# Ewald and mesh sum for $r^{-6}$ dispersion

## Statement

**Premises.** $N$ sites at $\mathbf r_i$ fill a periodic rectangular cell with edges $L_1,L_2,L_3$ and volume $V$. The dispersion energy per cell is

$$E=-\tfrac12\sum_{i,j}\sum_{\mathbf n}{}^{'}\frac{C_{ij}}{|\mathbf r_i-\mathbf r_j+\mathbf n|^6},\qquad C_{ij}=C_{ji},$$

where $\mathbf n$ runs over the lattice translations and the prime omits $i=j$ at $\mathbf n=0$. No two sites coincide. Wave vectors are $\mathbf k=2\pi(m_1/L_1,m_2/L_2,m_3/L_3)$ with integer $m_d$.

**Ewald sum.** For any $\alpha>0$, with $x=\alpha r$ and $b=k/(2\alpha)$,

$$E=-\tfrac12\sum_{i,j}\sum_{\mathbf n}{}^{'}C_{ij}\frac{g(x)}{r^6}-\frac{\pi^{3/2}\alpha^3}{6V}\sum_{\mathbf k}f(b)\,P(\mathbf k)+\frac{\alpha^6}{12}\sum_iC_{ii},$$

$$g(x)=e^{-x^2}\left(1+x^2+\tfrac12x^4\right),\qquad f(b)=(1-2b^2)e^{-b^2}+2\sqrt\pi\,b^3\,\mathrm{erfc}\,b .$$

Here $r=|\mathbf r_i-\mathbf r_j+\mathbf n|$ and $P(\mathbf k)=\sum_{i,j}C_{ij}e^{i\mathbf k\cdot(\mathbf r_i-\mathbf r_j)}$. The term $\mathbf k=0$ is included.

**Mixing rules.** If $C_{ij}=c_ic_j$, then $P=|S|^2$ with $S(\mathbf k)=\sum_jc_je^{i\mathbf k\cdot\mathbf r_j}$. For Lennard-Jones sites with Lorentz-Berthelot mixing,

$$P(\mathbf k)=\sum_{\nu=0}^{6}S_\nu(\mathbf k)\,S_{6-\nu}^*(\mathbf k),\qquad S_\nu=\sum_ja_{\nu j}e^{i\mathbf k\cdot\mathbf r_j},\qquad a_{\nu j}=\tfrac14\sqrt{\tbinom6\nu\,\varepsilon_j}\;\sigma_j^\nu .$$

**Mesh sum.** The same energy formula is used with each $S$ or $S_\nu$ replaced by the cubic-spline mesh value derived below.

## Proof of the Ewald sum

**Splitting.** The integral $\int_0^\infty t^2e^{-r^2t}\,dt=2/r^6$ gives

$$\frac1{r^6}=\frac12\int_{\alpha^2}^{\infty}t^2e^{-r^2t}\,dt+\varphi(r),\qquad \varphi(r)=\frac12\int_0^{\alpha^2}t^2e^{-r^2t}\,dt .$$

Two integrations by parts turn the first integral into $g(x)/r^6$. Hence $\varphi=(1-g)/r^6$ for $r>0$, and $\varphi(0)=\alpha^6/6$.

**Fourier transform.** The transform of $e^{-r^2t}$ in three dimensions is $(\pi/t)^{3/2}e^{-k^2/4t}$. Therefore

$$\hat\varphi(k)=\frac{\pi^{3/2}}2\int_0^{\alpha^2}t^{1/2}e^{-k^2/4t}\,dt=\pi^{3/2}\alpha^3\int_1^\infty u^{-4}e^{-b^2u^2}\,du,$$

where $t=\alpha^2/u^2$. Integration by parts, applied twice, gives

$$\int_1^\infty\frac{e^{-b^2u^2}}{u^4}du=\frac{e^{-b^2}}3-\frac{2b^2}3\int_1^\infty\frac{e^{-b^2u^2}}{u^2}du,$$

$$\int_1^\infty\frac{e^{-b^2u^2}}{u^2}du=e^{-b^2}-\sqrt\pi\,b\,\mathrm{erfc}\,b\equiv h(b).$$

Combining them yields $\hat\varphi=\pi^{3/2}\alpha^3f(b)/3$. At $k=0$ this is finite, with $f(0)=1$.

**Poisson summation.** The function $\varphi$ is smooth and falls as $r^{-6}$, and $\hat\varphi$ falls faster than any power of $k$. Both lattice sums therefore converge absolutely, and

$$\sum_{\mathbf n}\varphi(|\mathbf r+\mathbf n|)=\frac1V\sum_{\mathbf k}\hat\varphi(k)e^{i\mathbf k\cdot\mathbf r}.$$

The energy needs the primed sum of $\varphi$. Adding the omitted terms $i=j$, $\mathbf n=0$ contributes $-\frac12\varphi(0)\sum_iC_{ii}$, so this amount is subtracted again:

$$-\frac12\sum_{i,j}\sum_{\mathbf n}{}^{'}C_{ij}\varphi=-\frac1{2V}\sum_{\mathbf k}\hat\varphi(k)P(\mathbf k)+\frac{\alpha^6}{12}\sum_iC_{ii}.$$

Inserting $\hat\varphi$ and adding the $g$ part proves the formula. $\square$

**Check.** Take one site with $C_{11}=1$ in a cubic cell of unit edge. The formula gives $E=$ −4.200962 at $\alpha=8/5$ and −4.200962 at $\alpha=2$, in the corresponding reduced units.

## Proof of the seven-term mixing formula

For the Lennard-Jones form $4\varepsilon[(\sigma/r)^{12}-(\sigma/r)^6]$, the dispersion coefficient is $4\varepsilon\sigma^6$. Lorentz-Berthelot mixing sets $\sigma_{ij}=(\sigma_i+\sigma_j)/2$ and $\varepsilon_{ij}=\sqrt{\varepsilon_i\varepsilon_j}$. The binomial theorem gives

$$C_{ij}=4\sqrt{\varepsilon_i\varepsilon_j}\left(\frac{\sigma_i+\sigma_j}2\right)^6=\frac{\sqrt{\varepsilon_i\varepsilon_j}}{16}\sum_{\nu=0}^6\binom6\nu\sigma_i^\nu\sigma_j^{6-\nu}=\sum_{\nu=0}^6a_{\nu i}a_{6-\nu,j}.$$

The last step uses $\binom6\nu=\binom6{6-\nu}$. Multiplication by the phase factors and summation over $i,j$ give the stated $P(\mathbf k)$. Exchanging $\nu$ and $6-\nu$ conjugates each product, so $P$ is real. $\square$

## Derivation of the mesh sum

Put $K_d\ge4$ mesh points on axis $d$. Define $u_d=K_dr_d/L_d$ and $\theta_d=2\pi m_d/K_d$, so that $\mathbf k\cdot\mathbf r=\sum_d\theta_du_d$. Keep the modes $|m_d|<K_d/2$.

Let $M$ be the cubic B-spline on $[0,4]$, zero elsewhere. For $0\le w<1$ its four pieces are

$$M(w)=\tfrac16w^3,\qquad M(1+w)=\tfrac16(1+3w+3w^2-3w^3),$$

$$M(2+w)=\tfrac16(4-6w^2+3w^3),\qquad M(3+w)=\tfrac16(1-w)^3 .$$

Approximate each one-dimensional phase factor by

$$e^{i\theta u}\approx A(u)=\beta(\theta)\sum_pM(u-p)e^{i\theta p},\qquad \beta(\theta)=\frac{3e^{2i\theta}}{2+\cos\theta}.$$

At integer $u$ the values $M(1)=M(3)=1/6$ and $M(2)=2/3$ make the sum $e^{i\theta u}e^{-2i\theta}(2+\cos\theta)/3$. Thus $A(u)=e^{i\theta u}$ there. The denominator of $\beta$ is at least 1.

Multiplying the three axes and summing over sites gives

$$S_\nu(\mathbf k)\approx\left[\prod_d\beta(\theta_d)\right]\sum_{\mathbf p}Q_\nu(\mathbf p)e^{i\boldsymbol\theta\cdot\mathbf p},$$

$$Q_\nu(\mathbf p)=\sum_ja_{\nu j}\prod_d\sum_{l}M(u_{jd}-p_d-lK_d).$$

Here $p_d$ runs from 0 to $K_d-1$ and $l$ over the integers. Folding the images into the cell is allowed because $e^{i\theta_dK_d}=1$. The sum over $\mathbf p$ is a discrete Fourier transform, one for each $\nu$. For $C_{ij}=c_ic_j$, one mesh with $a_{\nu j}$ replaced by $c_j$ suffices.

**Leading interpolation error.** Let $D=e^{i\theta u}-A(u)$ and $u=w$ in the first mesh interval. Then $D''''=\theta^4e^{i\theta w}$, since $A$ is cubic there. Also $D(0)=D(1)=0$, and continuity of the spline gives $D'(1)=e^{i\theta}D'(0)$ and $D''(1)=e^{i\theta}D''(0)$.

Expand $D$ in powers of $\theta$. The lowest nonzero coefficient has equal first derivatives at the two ends, and equal second derivatives. If its order were below 4, it would be a cubic polynomial. Equal second derivatives remove its cubic term, equal first derivatives its quadratic term, and the two zeros the rest. The orders below 4 therefore vanish. At order 4 the fourth derivative is 1, and the same conditions fix

$$D=\frac{\theta^4}{24}w^2(1-w)^2+O(\theta^5).$$

Since $w(1-w)\le1/4$, the leading term is at most $\theta^4/(24\cdot16)$.

## Surface tension of a liquid slab

A slab of thickness $H$ lies normal to $z$ in a cell of area $\mathcal A=L_1L_2$ and height $L_z=L_3$. Stretch the cell at fixed volume, with $\mathcal A\propto e^\eta$ and $L_z\propto e^{-\eta}$. At fixed scaled coordinates, the configurational free energy $F$ obeys $\partial F/\partial\eta=\langle\partial E_{\rm tot}/\partial\eta\rangle$, where $E_{\rm tot}$ is the total potential energy. With two surfaces, an energy term $E_a$ contributes

$$\gamma_a=\frac1{2\mathcal A}\left\langle\frac{\partial E_a}{\partial\eta}\right\rangle .$$

Now replace the sites by continuous densities $\rho_a$, uniform inside the slab and zero outside. Modes with an in-plane component vanish. For the others, with $k=2\pi|m|/L_z$,

$$P=B\mathcal A^2\,\frac{4\sin^2(kH/2)}{k^2},\qquad B=\sum_{a,a'}\rho_a\rho_{a'}C_{aa'} .$$

The stretch leaves $P$ and $V$ unchanged and gives $\partial b/\partial\eta=b$. Differentiating $f(b)=3\int_1^\infty u^{-4}e^{-b^2u^2}du$ gives $f'=-6b\,h(b)$. The reciprocal-space contribution is then

$$\gamma_{\rm rec}=\frac{\pi^{3/2}\alpha^3}{2\mathcal AV}\sum_{m}b^2h(b)P=\frac{\pi^{3/2}\alpha B}{2L_z}\sum_{m=-\infty}^{\infty}h(b)\sin^2\frac{kH}2 .$$

For $H=L_z/2$, the squared sine is 1 at odd $m$ and 0 at even $m$:

$$\gamma_{\rm rec}=\frac{\pi^{3/2}\alpha B}{L_z}\sum_{m=1,3,5,\ldots}h\!\left(\frac{\pi m}{\alpha L_z}\right)\;\longrightarrow\;\frac{\pi\alpha^2B}8\qquad(L_z\to\infty).$$

The limit follows from the spacing $2\pi/(\alpha L_z)$ of the arguments and $\int_0^\infty h\,db=\sqrt\pi/4$.

**Cutoff remainder.** For a thick slab and a pair energy $-C_{aa'}\psi(r)$, the energy per area across a plane in the bulk is

$$-B\int_{z>0}z\,\psi(r)\,d^3r=-\pi B\int_0^\infty r^3\psi\,dr .$$

Removing it creates two surfaces, so $\gamma_\psi=\frac{\pi B}2\int_0^\infty r^3\psi\,dr$. For $\psi=\varphi$ the integral is $\alpha^2/4$, which reproduces the limit above.

If the full pair energy $-C/r^6$ is set to zero beyond $r_c$, the omitted contribution is $\gamma_{\rm cut}=\pi B/(4r_c^2)$. If the Ewald real-space term is cut there instead, then with $X=\alpha r_c$ the omission is

$$\gamma_{\rm real}=\frac{\pi B\alpha^2}2\int_X^\infty e^{-x^2}\left(\frac1{x^3}+\frac1x+\frac x2\right)dx=\gamma_{\rm cut}\,e^{-X^2}\left(1+\tfrac12X^2\right).$$

The integral follows from $\frac{d}{dx}\left[-e^{-x^2}/(2x^2)\right]=e^{-x^2}(x^{-3}+x^{-1})$.

## Numerical illustration: a liquid precursor film

Consider a model film of a liquid deposition precursor, represented by unconnected sites A and B. The assumed parameters are:

| Site | $\varepsilon$ / meV | $\sigma$ / nm | $\rho$ / nm$^{-3}$ |
|---|---:|---:|---:|
| A | 10 | 0.40 | 6 |
| B | 15 | 0.35 | 10 |

The simulation uses $\alpha=$ 3 nm$^{-1}$, $r_c=$ 1.2 nm, $L_z=$ 20 nm and $H=L_z/2$. Lorentz-Berthelot mixing gives $C_{AB}=$ 0.136 meV nm$^6$ and

$$B=\rho_A^2C_{AA}+2\rho_A\rho_BC_{AB}+\rho_B^2C_{BB},$$

which equals 33.28 meV. The contributions to the model's surface tension are:

| Quantity | Value / (meV nm$^{-2}$) |
|---|---:|
| $\gamma_{\rm rec}$, sum over odd $m$ | 117.39 |
| $\gamma_{\rm rec}$, limit $L_z\to\infty$ | 117.61 |
| $\gamma_{\rm cut}$, omitted by plain truncation | 18.1 |
| $\gamma_{\rm real}$, omitted by the Ewald cutoff | 3.19 × 10⁻⁴ |

With 200 mesh points along $z$, the mode $m_3=19$ has $\theta=$ 0.597. The leading error of its phase factor is at most 3.3 × 10⁻⁴. In this thick-slab model, the Ewald cutoff omits a fraction 1.8 × 10⁻⁵ of the surface tension omitted by plain truncation at the same $r_c$.

The omitted surface tension is plotted against the cutoff $r_c$ for plain truncation and for the Ewald real-space cutoff at $\alpha=$ 2 and 3 nm$^{-1}$, with the film's $B=$ 33.28 meV held fixed. Plain truncation improves only as $r_c^{-2}$, whereas the Ewald omission falls far more steeply, and the larger $\alpha$ gives the smaller omission at every cutoff shown.

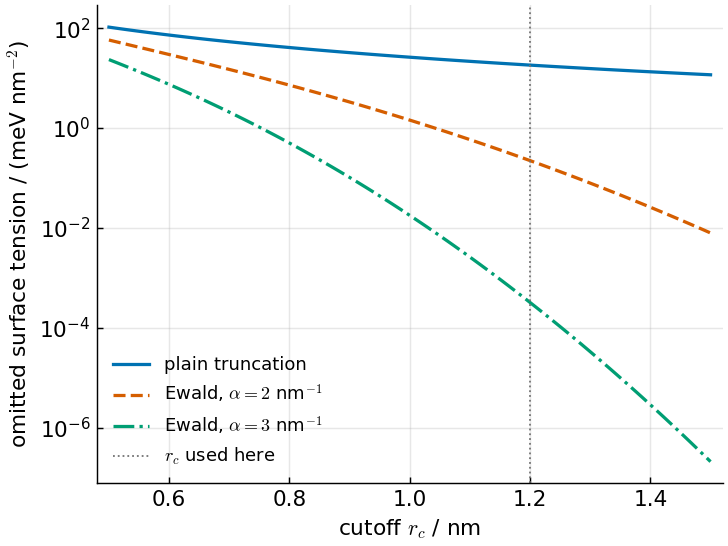

